# Response of the thermal volume limit of a coherently switching ferroelectric bit

A single HfO$_2$-based grain stores one bit in the sign of its polarisation and has to keep it for 10 years at 358 K. Thermal activation over the barrier between the two polarisation states sets a smallest volume for that grain. My question is how this volume responds when I change one thing and hold the rest: the storage time, the tolerated probability of failure, the coercive field, the temperature, or the electric field inside the grain. For each change I first predict the sign and size by reasoning, and then I calculate them.

## Premises

1. The grain switches coherently. Its polarisation $P$ lies along one axis and is uniform at each stage of the reversal. Its free energy is $Vf(P)$, where $V$ is the volume, and contains no wall or surface term.

2. The free energy density is that of a second-order Landau transition. In SI units,
$$f(P)=-\frac{A}{2}P^2+\frac{B}{4}P^4-EP,\qquad A=a\,(T_C-T).$$
Here $a$ and $B$ are positive constants, the temperature $T$ lies below the Curie temperature $T_C$, and $E$ is a field along the polar axis that does not depend on $P$. In the reference state $E=0$ and there is no depolarising field.

3. The grain leaves its well at the Arrhenius rate
$$\Gamma=\frac{1}{t_0}\exp\left(-\frac{wV}{kT}\right),$$
where $w$ is the barrier per unit volume and $k$ is Boltzmann's constant. I take the attempt time $t_0$ to be independent of volume, temperature and field.

4. The first escape counts as loss of the bit. The retention time is the mean time $1/\Gamma$ to that escape, and I require it to be at least $t_r$.

For the model grain I assume a remanent polarisation $P_r$ of 0.2 C/m² and an intrinsic coercive field $E_c$ of 0.2 V/nm, both at 358 K. I also assume a Curie temperature of 700 K and an attempt time of 1 × 10⁻¹³ s. All numbers below belong to this model.

## The reference limit

The stationary points of $f$ satisfy $E=-AP+BP^3$. At zero field there are minima at $\pm P_r$, with $P_r=\sqrt{A/B}$, and a maximum at $P=0$. The barrier density is therefore

$$w=f(0)-f(P_r)=\frac{A^2}{4B}=\frac{AP_r^2}{4}.$$

I define the intrinsic coercive field as the magnitude of the opposing field at which the occupied well ceases to exist. There the minimum and the maximum merge, so $f''=-A+3BP^2=0$ and $P=P_r/\sqrt3$. Putting this into the stationarity condition gives $E=-E_c$, with

$$E_c=\frac{2AP_r}{3\sqrt3}=\frac{2}{3\sqrt3}\,\frac{A^{3/2}}{B^{1/2}}. \tag{1}$$

Eliminating $A$ between the barrier and the coercive field, I get

$$w=\frac{3\sqrt3}{8}\,E_cP_r. \tag{2}$$

The requirement $1/\Gamma\ge t_r$ reads $wV\ge kTL$, where $L=\ln(t_r/t_0)$. The volume must then be at least

$$V_{\min}=\frac{kTL}{w}=\frac{8\,kT\ln(t_r/t_0)}{3\sqrt3\,E_cP_r}. \tag{3}$$

With $t_r$ equal to 3.16 × 10⁸ s, the logarithm is $L$ = 49.5. The thermal energy is 30.9 meV, so the grain needs a barrier of 1.53 eV. Equation (2) supplies 162 meV per nm³. The reference limit, which I call $V_0$, is 9.42 nm³, the volume of a cube with an edge of 2.11 nm.

## Two rules for predicting

I mark changed quantities with a prime and write $R=V'_{\min}/V_0$. The logarithmic differential of (3) is my first rule:

$$\frac{\delta V_{\min}}{V_0}=\frac{\delta T}{T}+\frac{\delta L}{L}-\frac{\delta w}{w}. \tag{4}$$

It gives a first-order prediction, which I compare with the calculated value of $R-1$.

The second rule gives $\delta w$ when a small term $\delta f(P)$ is added to the free energy density. The added term moves the bottom of the well and the top of the barrier. Since $f'=0$ at both points, these displacements alter $f$ at second order. To first order I can evaluate the added term at the old positions, and for the well at $+P_r$

$$\delta w=\delta f(0)-\delta f(P_r). \tag{5}$$

## Change 1: ten times the storage time

**Reasoning.** A longer life needs a higher barrier, and at fixed barrier density that means more volume. The barrier grows in proportion to the number of decades between $t_0$ and $t_r$, and the reference grain already spans 21.5 of them. One more decade should add one part in 21.5, or 4.65 %.

**Calculation.** Replacing $t_r$ by $10\,t_r$ in (3) gives

$$R=1+\frac{\ln 10}{L}.$$

The limit rises to 9.86 nm³, an increase of 4.65 %. Prediction and calculation coincide because (3) is linear in $L$.

The two times enter through their ratio, so an attempt time ten times shorter has the same effect. An attempt time ten times longer lowers the limit by the same amount. This fixes how much my assumed $t_0$ matters: 4.65 % of $V_0$ per decade.

## Change 2: a small probability of failure

At a constant escape rate, the probability that the bit has been lost by the time $t_r$ is $p=1-\exp(-\Gamma t_r)$. The reference criterion $\Gamma t_r=1$ thus tolerates $p=1-e^{-1}$, or 63.2 %. I now tighten this to $p$ = 1 × 10⁻⁶.

**Reasoning.** To first order in $p$ I have $p=\Gamma t_r$, so the mean life must be stretched to $t_r/p$. That adds 6 decades, each at the price found in Change 1. I predict an increase of 27.9 %.

**Calculation.** Solving for the rate gives the condition $\Gamma t_r\le-\ln(1-p)$. The logarithm in (3) becomes

$$L'=L-\ln\left[-\ln(1-p)\right],\qquad R=\frac{L'}{L}.$$

I find $L'$ = 63.3 and a limit of 12.0 nm³, which is 27.9 % above the reference. Neither $E_c$ nor $P_r$ appears in $R$, so the relative cost of this reliability is the same for any choice of the Landau coefficients.

## Change 3: a larger coercive field

I raise $E_c$ by a factor $s$ = 1.1. The well has two coefficients, so I must also say what stays fixed. I compare three paths, with $P_r$, $B$ or $A$ held constant.

**Reasoning.** By (2) the barrier density is proportional to the product $E_cP_r$, so I need to know how $P_r$ follows $E_c$ on each path.

- At fixed $P_r$, the barrier density grows as $E_c$.
- At fixed $B$, equation (1) with $A=BP_r^2$ gives $E_c\propto P_r^3$. Then $P_r\propto E_c^{1/3}$, and the barrier density grows as $E_c^{4/3}$.
- At fixed $A$, equation (1) gives $P_r\propto E_c$, and the barrier density grows as $E_c^2$.

The limit falls on all three paths. Rule (4) predicts $\delta V_{\min}/V_0=-n(s-1)$ with $n=1$, $4/3$ and $2$, that is −10 %, −13.3 % and −20 %.

**Calculation.** The three paths replace $(A,B)$ by $(sA,\,sB)$, by $(s^{2/3}A,\,B)$ and by $(A,\,B/s^2)$. Each replacement multiplies (1) by $s$. They multiply $w=A^2/4B$ by $s$, $s^{4/3}$ and $s^2$, so

$$R=s^{-n}.$$

The limits are 8.56 nm³, 8.29 nm³ and 7.78 nm³. The changes are −9.09 %, −11.9 % and −17.4 %, each smaller in magnitude than predicted. The same rise in coercive field thus saves different volumes, and I cannot read the response from the factor $1/E_c$ in (3) until I have fixed what happens to $P_r$.

## Change 4: a higher temperature

I raise the storage temperature from 358 K to 398 K, with $a$, $B$ and $T_C$ unchanged.

**Reasoning.** Two effects act in the same direction. The required barrier $kTL$ grows with $T$, and the wells become shallower as $T$ approaches $T_C$. Warming lowers $A$ by $a\,\delta T$, which adds $\delta f=a\,\delta T\,P^2/2$. Rule (5) gives $\delta w=-a\,\delta T\,P_r^2/2$, and dividing by $w=AP_r^2/4$ gives $\delta w/w=-2\,\delta T/(T_C-T)$. Rule (4) then predicts

$$\frac{\delta V_{\min}}{V_0}=\frac{\delta T}{T}+\frac{2\,\delta T}{T_C-T}.$$

The second term exceeds the first when $T>T_C/3$, a condition that my reference state meets. The two terms contribute 11.2 % and 23.4 %, for a predicted increase of 34.6 %.

**Calculation.** I write $\rho=A'/A=(T_C-T')/(T_C-T)$, which here equals 0.883. The remanent polarisation scales as $\rho^{1/2}$ and falls to 0.188 C/m². The coercive field scales as $\rho^{3/2}$ and falls to 0.166 V/nm. Inserting both in (3),

$$R=\frac{T'}{T}\left(\frac{T_C-T}{T_C-T'}\right)^2.$$

The limit becomes 13.4 nm³, an increase of 42.6 %. Had I kept $E_c$ and $P_r$ at their reference values, I would have found 11.2 %, less than half of the effect. Both quantities in (3) must therefore be taken at the storage temperature.

Cooling by the same interval, to 318 K, changes the limit by −28.8 %. Cooling thus saves less volume than warming costs. As $T'$ approaches $T_C$, the limit diverges as $(T_C-T')^{-2}$.

## Change 5: a fixed internal field

I add a constant field of magnitude $\eta E_c$, with $\eta$ = 0.1. It represents a built-in bias that keeps its direction when the polarisation reverses.

**Reasoning.** The field raises one well and lowers the other. The grain has to hold either value of the bit, so the well that the field opposes sets the limit. I therefore expect more volume for either sign of the field. For the well at $+P_r$ and $E=-\eta E_c$, the added term is $\delta f=\eta E_cP$. It vanishes at the old barrier top, and rule (5) gives $\delta w=-\eta E_cP_r$. With (2) and (4),

$$\frac{\delta V_{\min}}{V_0}=\frac{8}{3\sqrt3}\,\eta,$$

which predicts an increase of 15.4 %.

**Calculation.** With $x=P/P_r$ and the zero-field value of $w$, the tilted free energy density is

$$g(x)=\frac{f}{w}=x^4-2x^2+\frac{8\eta}{3\sqrt3}\,x.$$

Its stationary points obey $x^3-x+2\eta/(3\sqrt3)=0$. The substitution $x=(2/\sqrt3)\sin\theta$ turns this cubic into $\sin3\theta=\eta$. I define $\psi=\tfrac13\arccos\eta$. For $-1<\eta<1$, the bottom $x_m$ of the occupied well and the barrier top $x_s$ are then

$$x_m=\frac{2}{\sqrt3}\sin\left(\frac\pi6+\psi\right),\qquad x_s=\frac{2}{\sqrt3}\sin\left(\frac\pi6-\psi\right).$$

The cubic has no quadratic term, so its third root is $-(x_m+x_s)$ and $dg/dx=4(x-x_s)(x-x_m)(x+x_s+x_m)$. Integrating between the two points gives the barrier in units of $w$:

$$b=g(x_s)-g(x_m)=(x_m-x_s)^3(x_m+x_s).$$

Since $x_m-x_s=2\sin\psi$ and $x_m+x_s=(2/\sqrt3)\cos\psi$, this is

$$b(\eta)=\frac{16}{\sqrt3}\sin^3\psi\,\cos\psi,\qquad R=\frac1b. \tag{6}$$

Differentiating with the help of $\eta=\cos3\psi$, I obtain

$$\frac{db}{d\eta}=-\frac{16}{3\sqrt3}\sin\psi. \tag{7}$$

At zero field $\psi=\pi/6$, so $b=1$ and the slope is $-8/(3\sqrt3)$, as the reasoning required. The slope is negative throughout the interval. Negative $\eta$ describes the well that the field favours, so the opposed well does have the lower barrier.

For my field, $b$ = 0.851. The limit rises to 11.1 nm³, an increase of 17.6 %. For a stronger field with $\eta$ = 0.5, the first-order rule predicts an increase of 77.0 %, whereas (6) gives 188 %. Close to $\eta=1$, expanding the cosine gives $\psi\simeq\sqrt{2(1-\eta)}/3$ and

$$b\simeq\frac{32\sqrt6}{81}\,(1-\eta)^{3/2}.$$

The limit therefore diverges as the bias approaches the intrinsic coercive field.

## Change 6: a depolarising field

I remove the bias and let the polarisation charge be incompletely screened. I model this by a field $-\gamma P$ with a constant $\gamma>0$. To compare with Change 5, I choose $\gamma P_r=\eta E_c$, using the reference values of $P_r$ and $E_c$ and again $\eta$ = 0.1. At $P=P_r$ the two opposing fields are then equal.

**Reasoning.** The depolarising field opposes both stored states, so both barriers fall and the limit rises. Unlike the bias, this field decreases linearly to zero on the way from the well to the barrier top. Its mean along that path is half its starting value, so it should remove half as much barrier. In terms of rule (5), the added term is $\delta f=\gamma P^2/2$ and $\delta w=-\eta E_cP_r/2$. I predict

$$\frac{\delta V_{\min}}{V_0}=\frac{4}{3\sqrt3}\,\eta,$$

an increase of 7.70 %.

**Calculation.** The added term replaces $A$ by $A-\gamma=A(1-\lambda)$. By (1),

$$\lambda=\frac{\gamma}{A}=\frac{2\eta}{3\sqrt3},$$

which here equals 0.0385. For $\lambda<1$ the free energy is still a symmetric quartic double well. Equation (3) then applies with the remanent polarisation $P_r(1-\lambda)^{1/2}$ and the coercive field $E_c(1-\lambda)^{3/2}$, so

$$R=\frac{1}{(1-\lambda)^2}.$$

The limit becomes 10.2 nm³, an increase of 8.17 %. This is 0.46 times the increase caused by the fixed field, close to the predicted half.

The double well disappears at $\lambda=1$, which corresponds to $\eta=3\sqrt3/2$, whereas the fixed field removes a well at $\eta=1$. The size of an opposing field at $P_r$ is thus insufficient to predict its effect. I also need to know whether the field follows the polarisation.

How far do the two first-order predictions hold as the opposing field grows? I plot $R$ on a logarithmic axis against $\eta$ for the fixed field and the depolarising field, each with its prediction from rule (4), keeping the temperature, the Landau coefficients and $L$ at their reference values. Both predictions are close at $\eta$ = 0.1 and fall increasingly short beyond it, but the calculated limit climbs much more steeply for the fixed field, which removes the well at $\eta=1$.

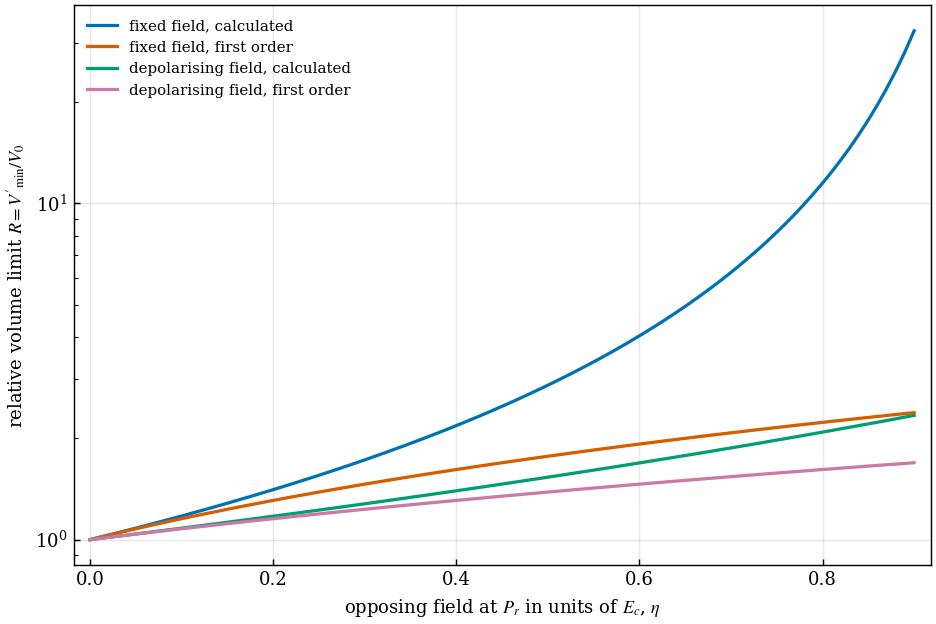

## Change 7: a switching field in place of the intrinsic one

Here I leave the grain as it is and change what I insert into (3). I apply an opposing field $\eta_pE_c$ to the grain of volume $V_0$, choosing it so that the mean escape time equals a pulse length $t_p$ of 5 ns. I then treat this switching field as though it were $E_c$.

**Reasoning.** Because $t_p>t_0$, the grain escapes while a barrier remains, so $\eta_p<1$. Inserting a field that is too small overstates the volume by the factor $1/\eta_p$. Premise 3 and $wV_0=kTL$ fix the remaining barrier:

$$b(\eta_p)=\frac{\ln(t_p/t_0)}{L}.$$

The right side is 0.219. Following the zero-field tangent $b=1-8\eta/(3\sqrt3)$ down to this value gives the estimate $\eta_p$ = 0.508. By (7) the slope becomes less steep as $\eta$ grows, so the curve lies above its tangent. I therefore expect $\eta_p$ between this estimate and 1, and a factor between 1 and 1.97.

**Calculation.** Solving (6) numerically gives $\eta_p$ = 0.632. With that field in place of $E_c$, equation (3) returns 14.9 nm³, which is 1.58 times the limit of the model. The excess comes from the substitution: relation (2) was derived for the field at which the barrier vanishes, and the switching field leaves part of it standing.

## Comparison, and the response at fixed volume

Changes 3 to 6 alter the barrier density or the temperature and leave $L$ as it is. For these I can also ask what happens to a grain that keeps the volume $V_0$. Under the new conditions $w'V'_{\min}=kT'L$, so its Arrhenius exponent is $w'V_0/kT'=L/R$. Its retention time $t'$ follows as

$$\frac{t'}{t_r}=\exp\left[L\left(\frac1R-1\right)\right]. \tag{8}$$

To first order, $\ln(t'/t_r)=-L(R-1)$. The logarithm of the retention time responds $L$ times as strongly as that of the volume limit, and with the opposite sign. Changes 1 and 2 alter the requirement and leave the grain's own retention time unchanged.

| Change | Predicted $\delta V_{\min}/V_0$ (%) | Calculated $R-1$ (%) | $V'_{\min}$ (nm³) | $t'/t_r$ at $V_0$ |
|---|---|---|---|---|
| 1. Tenfold storage time | +4.65 | +4.65 | 9.86 | 1 |
| 2. Small failure probability | +27.9 | +27.9 | 12.0 | 1 |
| 3. Larger $E_c$, fixed $P_r$ | −10 | −9.09 | 8.56 | 141 |
| 3. Larger $E_c$, fixed $B$ | −13.3 | −11.9 | 8.29 | 819 |
| 3. Larger $E_c$, fixed $A$ | −20 | −17.4 | 7.78 | 3.27 × 10⁴ |
| 4. Storage at 398 K | +34.6 | +42.6 | 13.4 | 3.80 × 10⁻⁷ |
| 5. Fixed field, $\eta$ = 0.1 | +15.4 | +17.6 | 11.1 | 6.11 × 10⁻⁴ |
| 6. Depolarising field, $\eta$ = 0.1 | +7.70 | +8.17 | 10.2 | 0.0238 |

The reasoning gives the correct sign in every row. For Changes 3 to 6 the calculated limit lies above the first-order prediction, so a grain sized by rule (4) alone would fall short of the required retention time.

Among the changes I chose, warming costs the most volume, followed by the small failure probability, the fixed field, the depolarising field and the longer storage time. By (8), the grain that holds its bit for 10 years at 358 K holds it for 120 s at 398 K. Enlarging it by 42.6 % restores the full retention time.

These responses hold for a grain that reverses uniformly in a quartic double well and escapes at an Arrhenius rate with a constant attempt time, with $T<T_C$, a bias below $E_c$ and $\gamma<A$.